# Balancing two bursts with the second-harmonic phase

Neon is driven by an 800 nm field and its second harmonic, $E=E_0[\cos\theta+a\cos(2\theta+\varphi)]$. The dotted lines mark where electrons on short trajectories are born if they are to emit near 70 eV, one birth phase per half cycle. These phases are calculated for the fundamental alone and held fixed. Panel (b) shows the tunnelling exponential, with $\kappa=\sqrt{2I_p}$ and $I_p$ the ionization energy.

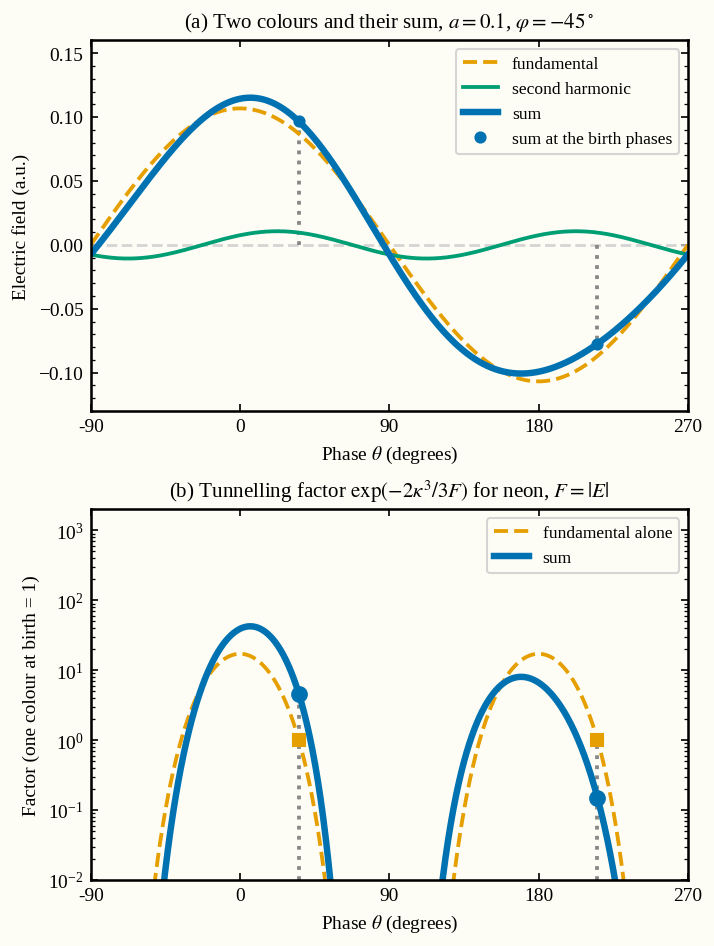

## Exercise

Keep $a$ and the dotted lines as drawn, and change only $\varphi$.

1. Use the teal curve in (a) to find the smallest change of $\varphi$ that brings the two blue circles in (b) to equal height. What is the new $\varphi$?
2. Compare the blue curve in (b) at $\theta=0$ and $\theta=180^\circ$. Does the ratio of these two values grow or shrink when $\varphi$ is changed as in part 1? Estimate it before and after, with $2\kappa^3/3=1.33$ a.u.

## Solution

**1.** The teal curve repeats every $180^\circ$, so it has the same value at both dotted lines. The fundamental has opposite signs there. The harmonic therefore strengthens one birth field and weakens the other, unless it is zero at both.

The zero nearest the first dotted line lies to its right, at about $67^\circ$; the line stands at about $35^\circ$. The teal curve must slide left by some $32^\circ$. Because the harmonic depends on $2\theta+\varphi$, this takes twice that change in phase:

$$\varphi\approx-45^\circ+64^\circ\approx20^\circ.$$

Both circles then land on the orange squares, and their ratio, about 30 as drawn, becomes 1.

**2.** As drawn, the blue curve is near 40 at $\theta=0$ and near 7 at $180^\circ$, a ratio of about 6.

After the slide, the teal crest that stood near $22^\circ$ lies near $-10^\circ$, closer to the crest of the fundamental. At $\theta=0$ and $180^\circ$ the harmonic is now $0.0107\cos20^\circ\approx0.010$ a.u., so the field magnitudes are $0.107\pm0.010$ a.u. The new ratio is

$$\exp\left[1.33\left(\frac1{0.097}-\frac1{0.117}\right)\right]\approx10.$$

It grows. Zeros and crests of the harmonic are $45^\circ$ apart, and the birth phase lies not far from $45^\circ$ after the field crest. Silencing the harmonic at birth thus places it almost fully at the crest.

This is how two bursts can balance in a field whose half-cycle symmetry is broken: the selected electrons sample equal field strengths, while the half cycles around them remain unequal. Equal ionization in the two half cycles is a different condition from equal bursts at 70 eV.

The value $20^\circ$ illustrates the mechanism but should not be used to set an experiment. The harmonic also alters the orbits, and a strong-field dipole integral at the larger ratio $a=0.30$ puts the balance at $43^\circ$.